# Coulomb collapse: Kato inequality and Herbst bound

**Model.** A spinless particle of electron mass $m$ moves in three dimensions in the field of a fixed point nucleus:

$$H=T-\frac{a\hbar c}{r},\qquad T=\sqrt{p^2c^2+m^2c^4},\qquad a=Z\alpha .$$

Here $p=|\mathbf p|$, $r=|\mathbf x|$, $\alpha$ is the fine-structure constant, and $a>0$ is treated as continuous. Operator inequalities refer to expectation values. $E_0$ is the infimum of $\langle H\rangle$ over normalised states with finite $\langle p\rangle$; it includes the rest energy $mc^2$ = 511.0 keV. For Au$^{78+}$, $Z$ = 79 and $a$ = 0.5765.

## Wrong attempt

**This argument, including (W1) and (W2), is wrong.**

Confining a massive particle to a length $L$ costs about $\hbar^2/2mL^2$. As $L\to0$ this outgrows the Coulomb gain $a\hbar c/L$, so the mass should prevent collapse. Expand $T$ and take the result as a floor:

$$T\ge mc^2+\frac{p^2}{2m}.\tag{W1}$$

The Schrödinger Coulomb Hamiltonian has lowest eigenvalue $-a^2mc^2/2$. Hence

$$E_0\ge E_W=mc^2\left(1-\frac{a^2}{2}\right)\quad\text{for every }a.\tag{W2}$$

For Au$^{78+}$ the claimed floor is 426.1 keV.

## Symptom

Trial states fall through this floor. Take $\psi\propto e^{-r/L}$, for which $\langle1/r\rangle=1/L$. Its Fourier transform gives the distribution of $t=pL/\hbar$:

$$w(t)=\frac{32}{\pi}\frac{t^2}{(1+t^2)^4},\qquad \langle p\rangle=\frac{8\hbar}{3\pi L}.$$

**Gold.** At $L=\hbar/mc$,

$$E_1=\langle H\rangle=mc^2\left[\int_0^\infty w\sqrt{1+t^2}\,dt-a\right]=mc^2\left(\frac{64}{15\pi}-a\right).$$

This is 399.4 keV, below $E_W$. Since $E_0\le E_1$, (W2) is false.

**Strong coupling.** Squaring shows that

$$cp\le T\le cp+mc^2.\tag{1}$$

The same trial family therefore gives

$$\langle H\rangle\le mc^2+\left(\frac{8}{3\pi}-a\right)\frac{\hbar c}{L}.$$

For $a>8/3\pi$ this tends to $-\infty$ as $L\to0$: there is no floor at all.

## Faulty line

(W1) points the wrong way, because

$$\left(mc^2+\frac{p^2}{2m}\right)^2-T^2=\frac{p^4}{4m^2}\ge0.$$

So $E_W$ is an *upper* bound on $E_0$. The expansion in $p/mc$ converges for $p\le mc$, whereas collapse probes $p\to\infty$. There $T-cp=m^2c^4/(T+cp)\to0$, and both leading terms of $H$ scale as $1/L$.

Dilate any state: $\psi_\lambda(\mathbf x)=\lambda^{3/2}\psi(\lambda\mathbf x)$. By (1),

$$\lambda D\le\langle H\rangle_\lambda\le\lambda D+mc^2,\qquad D=c\langle p\rangle-a\hbar c\langle1/r\rangle,\tag{2}$$

with $D$ evaluated in $\psi$. The mass adds at most $mc^2$, which cannot offset a negative $\lambda D$ as $\lambda\to\infty$. Stability is decided by the sign of $D$, which contains no mass.

## Mended derivation

**1. Kato inequality.** For a normalised momentum wave function $\phi$,

$$\left\langle\frac1r\right\rangle=\frac{1}{2\pi^2\hbar}\iint\frac{\phi^*(\mathbf p)\,\phi(\mathbf q)}{|\mathbf p-\mathbf q|^2}\,d^3p\,d^3q.$$

With $s=\ln(q/p)$, the angular integral is

$$\int\frac{d\Omega_q}{|\mathbf p-\mathbf q|^2}=\frac{2\pi}{pq}K(s),\qquad K(s)=\ln\coth\frac{|s|}{2}.$$

Expanding $K$ in powers of $e^{-|s|}$ gives

$$\int_{-\infty}^{\infty}K\,ds=4\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{\pi^2}{2},\qquad\text{so}\qquad\int\frac{d^3q}{q^2|\mathbf p-\mathbf q|^2}=\frac{\pi^3}{p}.$$

Now insert

$$2|\phi(\mathbf p)\phi(\mathbf q)|\le\frac{p^2}{q^2}|\phi(\mathbf p)|^2+\frac{q^2}{p^2}|\phi(\mathbf q)|^2.$$

The two terms contribute equally by symmetry, leaving $\langle1/r\rangle\le\pi^3\langle p\rangle/(2\pi^2\hbar)$, that is,

$$\frac1r\le\frac{\pi}{2}\frac{p}{\hbar}.\tag{3}$$

**2. The constant is sharp.** Choose $\phi\propto p^{-2}$ for $p_0<p<p_0e^{\ell}$ and zero elsewhere, with $p_0,\ell>0$. By monotone convergence,

$$\frac{\hbar\langle1/r\rangle}{\langle p\rangle}=\frac2\pi\int_0^\ell\left(1-\frac s\ell\right)K(s)\,ds\;\longrightarrow\;\frac\pi2\qquad(\ell\to\infty).$$

For $a>2/\pi$, a large enough $\ell$ makes $D<0$. Then (2) gives $E_0=-\infty$, whatever the mass.

**3. Herbst bound.** Let $\kappa=\pi a/2\le1$. The Cauchy–Schwarz inequality for the vector $(cp,\,mc^2)$ and the unit vector $(\kappa,\sqrt{1-\kappa^2})$ gives

$$T\ge\kappa cp+mc^2\sqrt{1-\kappa^2}.$$

Both sides are functions of $p$, so this holds between operators. By (3), $\kappa cp\ge a\hbar c/r$. Thus $H$ is bounded below if and only if $Z\alpha\le2/\pi$, and then

$$\boxed{E_0\ge E_H=mc^2\sqrt{1-\left(\frac{\pi Z\alpha}{2}\right)^2}}$$

The mass sets the height of the floor and has no influence on the critical coupling.

Compared with the Herbst bound $E_H$, the false floor $E_W$ lies higher at every coupling $0<a\le2/\pi$ and shows no sign of the critical value at the right edge of the plot, where $E_H$ drops to zero. The trial energy $E_1$, drawn at fixed $L=\hbar/mc$, falls below $E_W$ for $a$ above 0.467, a range that includes Au$^{78+}$. The model's $E_0$ lies between $E_H$ and the lower of the other two curves.

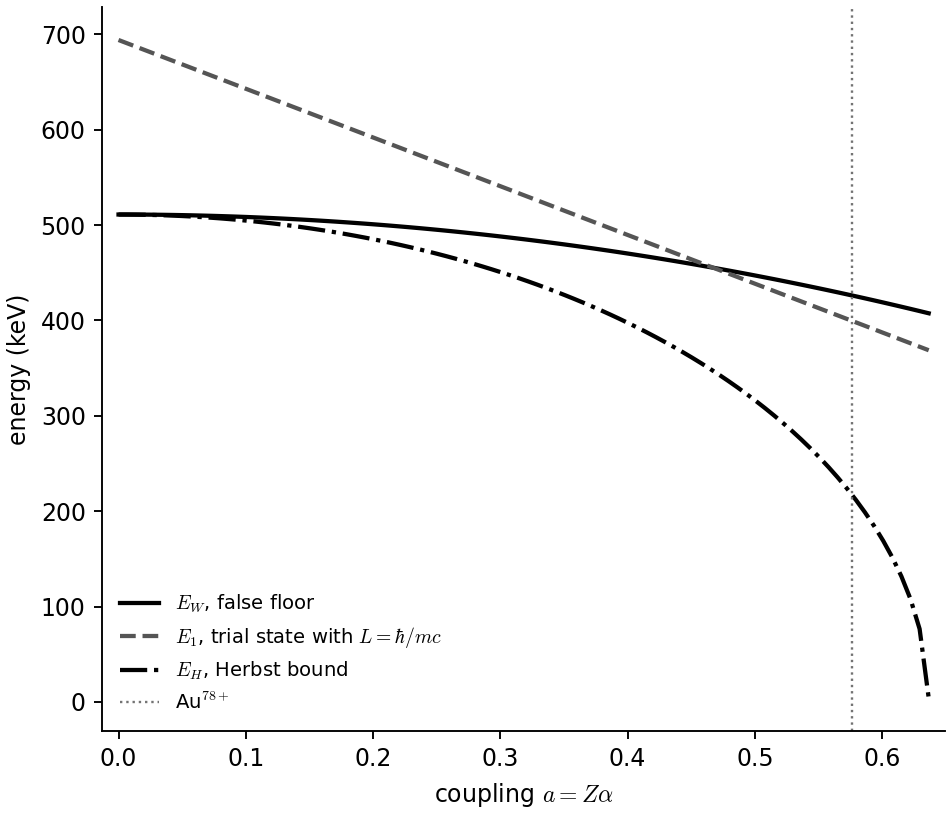

## Size of the error for Au$^{78+}$

Here $\kappa$ = 0.906. The model ion is stable because its coupling lies below $2/\pi$ = 0.6366.

| Quantity | Status | $E$ (keV) | Binding energy $mc^2-E$ (keV) |
|---|---|---|---|
| $E_W$ | false floor | 426.1 | 84.9 |
| $E_1$ | upper bound on $E_0$ | 399.4 | 111.6 |
| $E_H$ | lower bound on $E_0$ | 216.8 | 294.2 |

Since $E_H\le E_0\le E_1$, the false floor lies above the model's $E_0$ by at least 26.7 keV and at most 209.3 keV. The binding energy that (W2) claims as a maximum falls short of the model's binding energy by at least 23.9 %.